Dear Marta,

The four-thirds law for subsurface crack depth contains a stress-free wafer. If the wafer is stretched in its own plane while you grind it, the cracks stop deeper, and the extra depth grows with feed rate faster than the law's own term. Below I show where the assumption enters, derive the correction, and work out its size for a model of indium phosphide thinning.

\textbf{Where the assumption enters.} A sharp grit penetrates the wafer to a depth $h$. Let $Ah^2$ be the projected area that carries its load, with $A$ fixed by the grit's shape, and let the hardness $H$ be load divided by that area. Then
\begin{equation}
P = A H h^2 .
\end{equation}
Above the cracking threshold the grit starts a half-penny crack of radius $c$, normal to the surface. The permanently displaced material under the track wedges the crack open with a force proportional to $P$. I treat the wafer as an elastic half-space and the wedge as a point force at the crack's centre. The crack radius is then the one length in the problem, and linearity and dimensions give the stress intensity
\begin{equation}
K_{\mathrm{wedge}} = \frac{X P}{c^{3/2}},
\end{equation}
with a dimensionless constant $X$. The crack starts short, grows while the stress intensity exceeds the toughness $K_c$, and stops when it has fallen to $K_c$. If the wedge is the sole load, the stopping depth is
\begin{equation}
c_0 = \left(\frac{X A H h^2}{K_c}\right)^{2/3} \propto h^{4/3}.
\end{equation}
At fixed wheel and wheel speed I take $h^2=\kappa f$, with $f$ the feed rate and $\kappa$ a constant, so that $c_0\propto f^{2/3}$.

The assumption sits in the words ``sole load''. Equation (3) sets $K_{\mathrm{wedge}}$ alone equal to $K_c$, and this requires that no other stress pulls on the crack faces.

\textbf{Dropping it.} Let the carrier hold the wafer at a uniform, equal-biaxial in-plane stress $\sigma$, positive in tension. Every crack plane normal to the surface then feels the same normal stress $\sigma$, whatever its direction in the wafer. By linearity and dimensions again, this stress contributes $Y\sigma\sqrt{c}$, with $Y$ dimensionless. I keep the crack half-circular and use one value of $Y$ for its whole front. I also leave $A$, $H$, $X$ and $K_c$ independent of $\sigma$. Stress intensities add, so the stopping condition becomes
\begin{equation}
\frac{X P}{c^{3/2}} + Y\sigma\sqrt{c} = K_c .
\end{equation}
Measure the depth in units of the old answer, $u=c/c_0$, and define
\begin{equation}
s = \frac{Y\sigma\sqrt{c_0}}{K_c}.
\end{equation}
Since $XP=K_c c_0^{3/2}$, equation (4) reduces to
\begin{equation}
u^{-3/2} + s\,u^{1/2} = 1 .
\end{equation}
One number, $s$, therefore measures the damage done to the law. It is the stress intensity that the in-plane stress alone would give a crack of depth $c_0$, divided by the toughness.

For small $s$, put $u=1+a_1s+a_2s^2+\dots$ into equation (6). The terms in $s$ give
\begin{equation}
-\tfrac32 a_1 + 1 = 0, \qquad a_1=\tfrac23 ,
\end{equation}
and those in $s^2$ give
\begin{equation}
-\tfrac32 a_2+\tfrac{15}{8}a_1^2+\tfrac12 a_1=0, \qquad a_2=\tfrac79 .
\end{equation}
Hence
\begin{equation}
c = c_0\left(1+\tfrac23 s+\tfrac79 s^2+\dots\right).
\end{equation}
The first correction is clearer when written out in full:
\begin{equation}
c-c_0 \simeq \tfrac23\, c_0 s = \frac{2XY\sigma A H h^2}{3K_c^2}.
\end{equation}
It is proportional to $h^2$, and so to the feed rate itself. To this order the damage depth is a sum of a term in $f^{2/3}$ and a term in $f$, and the second gains on the first as $f^{1/3}$.

\textbf{How large it is.} I use a model wafer, and all its parameters are assumed: $A=$ 10, $H=$ 5 GPa, $K_c=$ 0.4 MPa\,m$^{1/2}$, $X=$ 0.08 and $Y=$ 1.2. The assumed reference cut has $h=$ 1 $\mu$m at a feed rate $f_1$, and the assumed in-plane tension is 20 MPa. The results belong to this model and are not measured properties of indium phosphide.

The load per grit is 50 mN, and the uncorrected law gives $c_0=$ 4.64 $\mu$m. The stress parameter is $s=$ 0.129. The first correction adds 8.62 \%, or 0.400 $\mu$m. Solving equation (6) without expansion gives an increase of 10.2 \%, or 0.474 $\mu$m. If you polish away a depth $c_0$ and the polishing does not move the crack fronts, this last length is what remains of the cracks.

The same model at three feed rates, with the tension unchanged, gives the following depths in $\mu$m:

\begin{center}
\begin{tabular}{lllll}
$f/f_1$ & $s$ & $c_0$ & $c_0(1+\frac23 s)$ & $c$ from (6)\\
\hline
1/4 & 0.0814 & 1.84 & 1.94 & 1.95\\
1 & 0.129 & 4.64 & 5.04 & 5.12\\
4 & 0.205 & 11.7 & 13.3 & 13.8
\end{tabular}
\end{center}

You can also turn the estimate round. For the first correction to stay below a fraction $\tau$ of $c_0$, the tension must satisfy
\begin{equation}
\sigma < \frac{3\tau K_c}{2Y\sqrt{c_0}} .
\end{equation}
With a tolerance of 5 \% at the reference cut, the limit is 11.6 MPa. A deeper cut lowers it, because $c_0$ is in the denominator.

\textbf{What happens to the exponent.} Write equation (4) as $XP=K_cc^{3/2}-Y\sigma c^2$ and take the logarithmic derivative at fixed $\sigma$. With $t=Y\sigma\sqrt{c}/K_c$ and $P\propto f$, the local exponent is
\begin{equation}
\frac{d\ln c}{d\ln f} = \frac{2(1-t)}{3-4t} = \frac23+\frac29 s+\dots
\end{equation}
At the reference cut it equals 0.703, against 0.667 for the stress-free wafer. Within these premises, tension raises the exponent above two-thirds.

The denominator also carries a warning. Seen as a function of $u$, the left side of equation (6) falls, passes through a minimum at $u=\sqrt{3/s}$, and rises again. Its minimum value is $4(s/3)^{3/4}$. A crack that starts short can stop if this value does not exceed 1, which requires
\begin{equation}
s \le s_* = \frac{3}{4^{4/3}} .
\end{equation}
The crack stops at the smaller root, where its stress intensity falls with depth. Beyond $s_*$, which is 0.472, the stress intensity exceeds $K_c$ at every depth and the half-space offers no stopping point. At the reference cut the model reaches this limit at a tension of 73.1 MPa. At the tension assumed above it gets there when the feed rate is 49 times $f_1$, since $s\propto f^{1/3}$.

The depth from equation (6) turns steeply upwards as the feed rate nears this limit, while the stress-free law and the first correction carry on smoothly below it. All three depths are plotted against $f/f_1$ for the model wafer, with the tension held at 20 MPa, and the curves end just short of the limit.

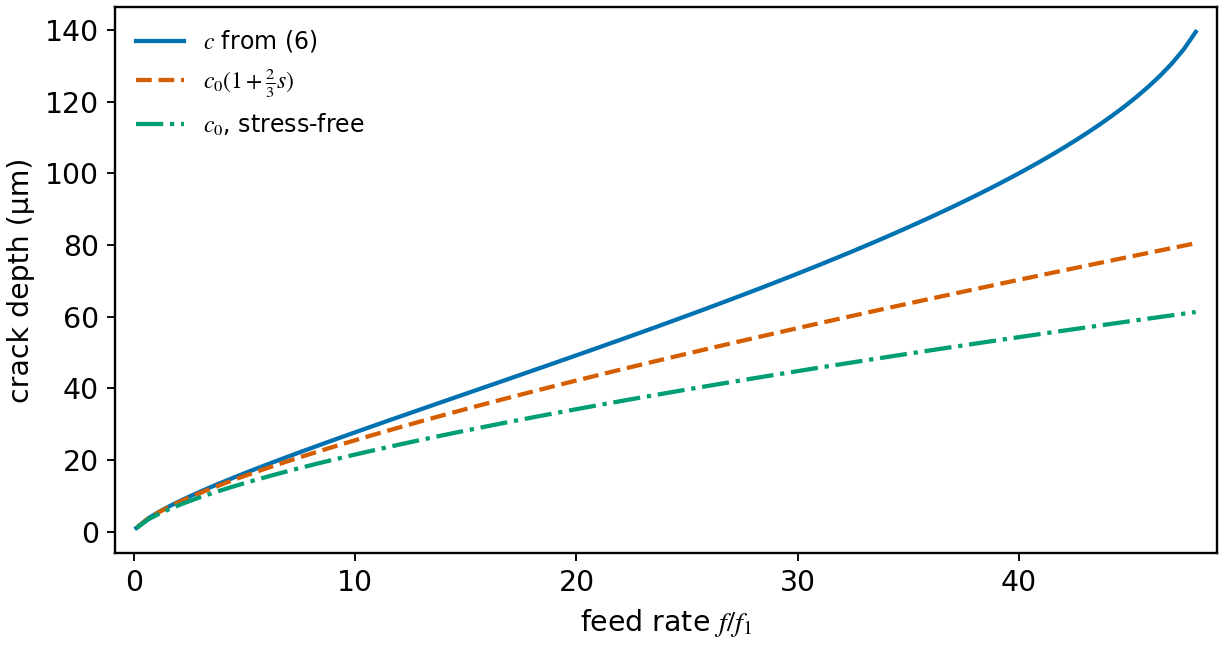

\textbf{Compression, and the order of events.} For negative $\sigma$ the same formulas hold with $s<0$, and the left side of equation (6) falls steadily, so there is one root. Reversing the sign of the stress in the reference cut makes the cracks shallower by 7.51 \%. That is less than the gain in depth under tension, as the positive $s^2$ term in equation (9) leads one to expect.

Before you count on that benefit, consider what happens at release. Suppose that cracks do not heal and that the wedge force persists. If a compressed wafer is later released to zero stress, each crack finds itself with a stress intensity above $K_c$ and grows until it reaches $c_0$. If a stretched wafer is released, its cracks stay at the larger depth. As long as $s$ stays below $s_*$, the final depth is therefore set by the most tensile value of $\sigma$ that the wafer has met from the cut onwards. Compression from the carrier protects the wafer for as long as it lasts, whereas tension leaves a permanent mark.

\textbf{A plot that separates the two effects.} You need not fit an exponent. Put $P=AH\kappa f$ into equation (4) and rearrange:
\begin{equation}
\frac{f}{c^{3/2}} = \frac{K_c}{XAH\kappa} - \frac{Y\sigma}{XAH\kappa}\,\sqrt{c} .
\end{equation}
This is a straight line with no expansion in $s$. Grind at several feed rates on the same carrier, measure $c$ before release, and plot $f/c^{3/2}$ against $\sqrt{c}$. A level line means that the stress-free law holds. A falling line means tension, and a rising one means compression. The slope divided by the intercept is $-Y\sigma/K_c$, from which $X$, $A$, $H$ and $\kappa$ have dropped out, so you need no knowledge of the grits to obtain the stress. As a check, the unrounded depths in the first and last rows of the table give back a tension of 20 MPa.

So my request is for depths at three or more feed rates, taken on one carrier without releasing the wafer. Two points fix the line, and the third tests whether a uniform stress is the right amendment.

With best wishes,

Jonas